# Sidewall-to-top dose ratio of a fin and its pitch limit

## Premises and conventions

- **Geometry.** Identical rectangular fins of height $H$ and width $W$ form an infinite periodic array. The spacing $S$ is the clear gap between facing walls, so the pitch is $P=W+S$. The axis $x$ runs across the fins, $y$ along them and $z$ along the outward wafer normal. The fins are infinitely long. The floor lies at $z=0$, and $d=H-z$ is the depth below the fin tops.
- **Beam.** A beam is parallel and laterally uniform. Its tilt $\theta$ is measured from the wafer normal, with $0<\theta<90^\circ$. The tilt lies in the $xz$ plane unless stated otherwise.
- **Transport.** Ions travel in straight lines and are counted at the first surface they meet. There is no reflection, no re-emission and no passage through a fin corner. The geometry does not change during the implant.
- **Dose.** The beam-normal dose $Q$ is the number of ions per unit area perpendicular to the beam. A surface dose $D$ is the number of incident ions per unit area of the surface in question.

All results below hold under these premises.

## Problem 1. Dose on an inclined surface

A beam of beam-normal dose $Q_b$ travels along the unit vector $\mathbf u$. Find the dose on an unshadowed plane with outward unit normal $\mathbf n$.

**Solution.** The ions that strike a patch of area $dA$ fill a tube parallel to $\mathbf u$. The cross-section of this tube is $dA\cos\alpha$, where $\cos\alpha=-\mathbf u\cdot\mathbf n$ defines the angle of incidence. The patch therefore collects $Q_b\,dA\cos\alpha$ ions. A surface with $\mathbf u\cdot\mathbf n\ge 0$ does not face the beam and collects none. Hence

$$D=Q_b\max(0,\,-\mathbf u\cdot\mathbf n). \tag{1}$$

## Problem 2. Two opposite tilts

A total beam-normal dose $Q$ is split equally between the tilts $+\theta$ and $-\theta$. Find the dose on the fin top, the dose on an unshadowed part of a sidewall, and their ratio.

**Solution.** Each beam carries $Q/2$, and the directions are

$$\mathbf u_\pm=(\pm\sin\theta,\;0,\;-\cos\theta).$$

The tops have $\mathbf n=(0,0,1)$. They all lie in the highest plane of the structure, so nothing shadows them. By (1), each beam contributes $(Q/2)\cos\theta$:

$$D_{\rm top}=Q\cos\theta. \tag{2}$$

The same number of ions per unit area crosses the opening of each gap.

Take the gap $0<x<S$. The wall at $x=S$ has $\mathbf n=(-1,0,0)$ and faces $\mathbf u_+$. The wall at $x=0$ has $\mathbf n=(1,0,0)$ and faces $\mathbf u_-$. Each wall is thus reached by one of the two beams, and where it is lit,

$$D_{\rm side}=\frac Q2\sin\theta. \tag{3}$$

The ratio on the lit part is

$$r_0=\frac{D_{\rm side}}{D_{\rm top}}=\frac{\tan\theta}{2}. \tag{4}$$

The factor $\tan\theta$ comes from projection. The factor $1/2$ arises because the top receives both beams and a wall receives one.

## Problem 3. Shadowing by the neighbouring fin

Find the depth $\ell$ to which a wall is lit. Find the largest $r_0$ compatible with exposure of the full wall.

**Solution.** Follow an ion of the beam $\mathbf u_+$ that enters the opening at $x_0$, with $0<x_0<S$. At depth $d$ it is at

$$x=x_0+d\tan\theta.$$

It reaches the plane $x=S$ at the depth

$$d=\frac{S-x_0}{\tan\theta},$$

provided that this depth does not exceed $H$. Otherwise it strikes the floor first.

An entry strip of width $|\Delta x_0|$ maps onto a wall strip of height $|\Delta x_0|/\tan\theta$. The wall dose is therefore $(Q/2)\cos\theta\,\tan\theta$, which reproduces (3) and is uniform over the lit part.

The deepest ray is the one that grazes the corner of the neighbouring fin, $x_0\to0$. So

$$\ell=\min\!\left(H,\;\frac{S}{\tan\theta}\right). \tag{5}$$

By mirror symmetry the other wall is lit to the same depth. Full exposure, $\ell=H$, is equivalent to

$$\theta\le\theta_c,\qquad \tan\theta_c=\frac SH. \tag{6}$$

The ratio (4) increases with $\theta$. A fully exposed wall therefore obeys

$$\boxed{\,r_0=\frac{\tan\theta}{2}\le\frac{S}{2H}\,} \tag{7}$$

with equality at $\theta=\theta_c$.

## Problem 4. Tilts beyond the limit and the ion balance

For any tilt, find the wall dose averaged over the height and the floor dose averaged over the gap. Verify that ions are conserved. Find the tilt that maximises the mean wall dose at fixed $Q$.

**Solution.** A fraction $\ell/H$ of the wall receives the dose (3), and the rest receives none. With (5),

$$\bar D_{\rm side}=\frac Q2\min\!\left(\sin\theta,\;\frac SH\cos\theta\right).$$

Division by (2) gives the mean ratio

$$\bar r=\frac{\bar D_{\rm side}}{D_{\rm top}}=\frac12\min\!\left(\tan\theta,\;\frac SH\right). \tag{8}$$

Beyond $\theta_c$ the ratio on the lit part grows as $\tan\theta$ while the lit depth falls as $1/\tan\theta$. The mean ratio stays at $S/(2H)$.

Ions of $\mathbf u_+$ reach the floor if $x_0<S-H\tan\theta$. For $\theta<\theta_c$ each beam thus lights a floor strip of width $S-H\tan\theta$ with the dose $(Q/2)\cos\theta$. For $\theta\ge\theta_c$ the strips vanish. Hence

$$\bar D_{\rm floor}=Q\cos\theta\,\max\!\left(0,\;1-\frac HS\tan\theta\right). \tag{9}$$

Count the ions per unit fin length. For $\theta\le\theta_c$ the two walls collect $QH\sin\theta$ and the floor collects $QS\cos\theta-QH\sin\theta$. For $\theta>\theta_c$ the walls collect $QS\cos\theta$ and the floor collects none. In both cases the sum equals the number that entered the opening:

$$2H\bar D_{\rm side}+S\bar D_{\rm floor}=S D_{\rm top}.$$

Rearranged, this reads

$$\bar r=\frac{S}{2H}\left(1-\frac{\bar D_{\rm floor}}{D_{\rm top}}\right). \tag{10}$$

The bound $S/(2H)$ is thus the area of the opening divided by the area of the two walls. It is reached when no ion lands on the floor.

At fixed $Q$, the mean wall dose rises as $\sin\theta$ below $\theta_c$ and falls as $\cos\theta$ above it. Its maximum lies at $\theta_c$:

$$\bar D_{\rm side}^{\max}=\frac Q2\,\frac{S}{\sqrt{S^2+H^2}}. \tag{11}$$

## Problem 5. Twist and mixtures of directions

(a) Show that the bound survives when the plane of tilt is rotated about the wafer normal, and when several mirror pairs of beams are combined.

(b) Find the wall profile for an assumed continuous spread of pairs. In this model, the pairs whose tilt projected onto the $xz$ plane lies between $\psi$ and $\psi+d\psi$ supply the fraction $\cos\psi\,d\psi$ of the top dose, for $0<\psi<\pi/2$.

**Solution.** (a) With the twist $\varphi$ measured from the $x$ axis, a mirror pair has the directions

$$\mathbf u_\pm=(\pm\sin\theta\cos\varphi,\;\sin\theta\sin\varphi,\;-\cos\theta).$$

By (1), the top receives $Q\cos\theta$ and a lit wall receives $(Q/2)\sin\theta\,|\cos\varphi|$. Motion along $y$ does not affect shadowing, because the structure is invariant along $y$. The distance travelled across the gap per unit depth is

$$\tan\psi=\tan\theta\,|\cos\varphi|,$$

which defines the projected tilt $\psi$. Equations (4), (5) and (8) therefore hold with $\psi$ in place of $\theta$.

Let pair $k$ supply the fraction $w_k$ of the top dose, with $\sum_k w_k=1$. Doses add, so

$$\bar r=\frac12\sum_k w_k\min\!\left(\tan\psi_k,\;\frac SH\right)\le\frac{S}{2H}. \tag{12}$$

Let $r(d)$ be the wall dose at depth $d$ divided by the top dose. Its smallest value cannot exceed its mean. No such mixture can therefore raise the whole wall above the ratio $S/(2H)$.

(b) The depth $d$ is lit by the pairs with $\tan\psi<S/d$. Summing (4) over them gives

$$r(d)=\int_0^{\arctan(S/d)}\frac{\tan\psi}{2}\cos\psi\,d\psi=\frac12\left(1-\frac{d}{\sqrt{d^2+S^2}}\right). \tag{13}$$

The ratio falls from $1/2$ at the upper edge to $(1-\cos\theta_c)/2$ at the foot. Its mean over $0<d<H$ is

$$\bar r=\frac{H+S-\sqrt{H^2+S^2}}{2H}. \tag{14}$$

Since $\sqrt{H^2+S^2}>H$, this lies below $S/(2H)$, in agreement with (12).

## Problem 6. The pitch limit

Every point of the wall is to receive at least $r_*$ times the top dose. Find the smallest pitch at given $H$ and $W$, and the tilt that attains it.

**Solution.** By Problem 5, the requirement implies $r_*\le S/(2H)$, that is, $S\ge2r_*H$. Adding the fin width gives

$$\boxed{\,P\ge P_{\min}=W+2r_*H\,} \tag{15}$$

This condition is also sufficient. A single untwisted pair with

$$\tan\theta_*=2r_* \tag{16}$$

gives the ratio $r_*$ by (4), and it satisfies (6) whenever $S\ge2r_*H$.

At fixed spacing, the same inequality limits the height to $H\le S/(2r_*)$. Equal doses on top and wall, $r_*=1$, require a gap of at least twice the fin height.

## Problem 7. Arsenic into silicon fins

Si fins have the height $H$ = 50 nm, the spacing $S$ = 25 nm and the width $W$ = 10 nm. They are implanted with As to a total beam-normal dose $Q$ = 10¹⁵ cm⁻², split equally between $+\theta$ and $-\theta$.

(a) Find the largest tilt that exposes the full wall, and the doses and their ratio at that tilt.

(b) Tabulate the doses for tilts on both sides of this limit.

(c) Find the beam-normal dose needed at $\theta_c$ for a wall dose of 5 × 10¹⁴ cm⁻².

(d) Compare the pair at $\theta_c$ with the model spread of Problem 5(b).

(e) Find the pitch needed for $r_*$ = 0.5 and for $r_*$ = 1.

**Solution.** Under the premises, the ion species, its energy and the fin material do not enter the incident doses. Equations (1) to (16) apply as they stand.

(a) Here $S/H$ = 0.500. By (6), $\theta_c$ = 26.6°. Equations (2) and (3) give $D_{\rm top}$ = 8.94 × 10¹⁴ cm⁻² and $D_{\rm side}$ = 2.24 × 10¹⁴ cm⁻². Their ratio is $S/(2H)$ = 0.250. By (11), this wall dose is the largest mean wall dose that any tilt gives at this $Q$.

(b) Equations (2), (3), (5), (8) and (9) give the following values.

| Tilt | $D_{\rm top}$ (cm⁻²) | $D_{\rm side}$, lit part (cm⁻²) | $\ell$ (nm) | $\bar r$ | $\bar D_{\rm floor}$ (cm⁻²) |
|---|---|---|---|---|---|
| 10° | 9.85 × 10¹⁴ | 8.68 × 10¹³ | 50 | 0.0882 | 6.38 × 10¹⁴ |
| 20° | 9.40 × 10¹⁴ | 1.71 × 10¹⁴ | 50 | 0.182 | 2.56 × 10¹⁴ |
| 26.6° | 8.94 × 10¹⁴ | 2.24 × 10¹⁴ | 50 | 0.250 | 0 |
| 35° | 8.19 × 10¹⁴ | 2.87 × 10¹⁴ | 35.7 | 0.250 | 0 |
| 45° | 7.07 × 10¹⁴ | 3.54 × 10¹⁴ | 25 | 0.250 | 0 |

At 45° the lit part has the ratio $r_0$ = 0.500, but the lowest 25 nm of each wall receive no As.

Equations (4) and (8) give the ratio $r_0$ on the lit part and the mean ratio $\bar r$ at any tilt, and both are plotted for these fins, with $S/H$ = 0.500. They coincide up to $\theta_c$ = 26.6°, where they reach $S/(2H)$ = 0.250. Beyond this tilt $r_0$ keeps rising, but the neighbouring fin shadows the foot of the wall and $\bar r$ stays at $S/(2H)$.

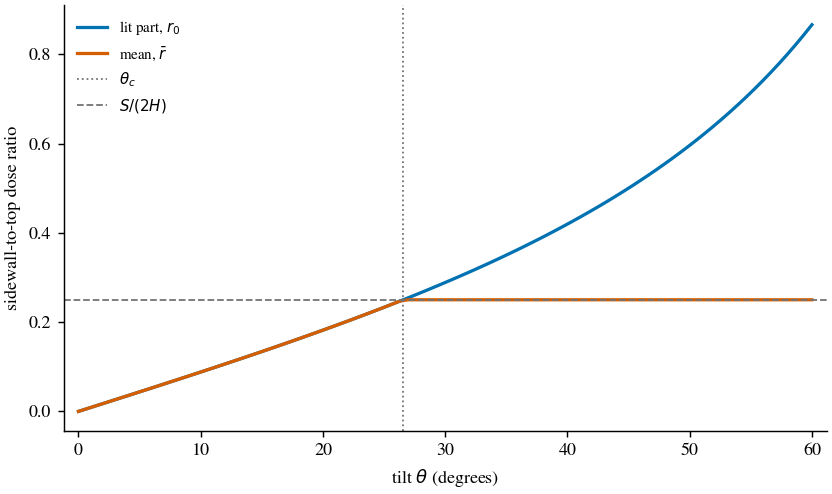

(c) Inverting (3) gives $Q=2D_{\rm side}/\sin\theta_c$ = 2.24 × 10¹⁵ cm⁻². The top then receives 2.00 × 10¹⁵ cm⁻².

(d) By (14), the model spread gives $\bar r$ = 0.191. By (13), it gives the ratio 0.0528 at the foot. Both lie below the value 0.250 that the pair at $\theta_c$ delivers over the whole wall.

(e) Equations (15) and (16) give the tilt and the smallest pitch. The last column is the greatest height allowed at the present spacing.

| $r_*$ | $\theta_*$ | Smallest spacing (nm) | $P_{\min}$ (nm) | Greatest height (nm) |
|---|---|---|---|---|
| 0.5 | 45° | 50 | 60 | 25 |
| 1 | 63.4° | 100 | 110 | 12.5 |

The actual pitch, $P$ = 35 nm, is below both minima, so neither target can be met. With full exposure, each wall of these fins receives at most 0.250 times the As dose of the top, and it does so at tilts of ±26.6°.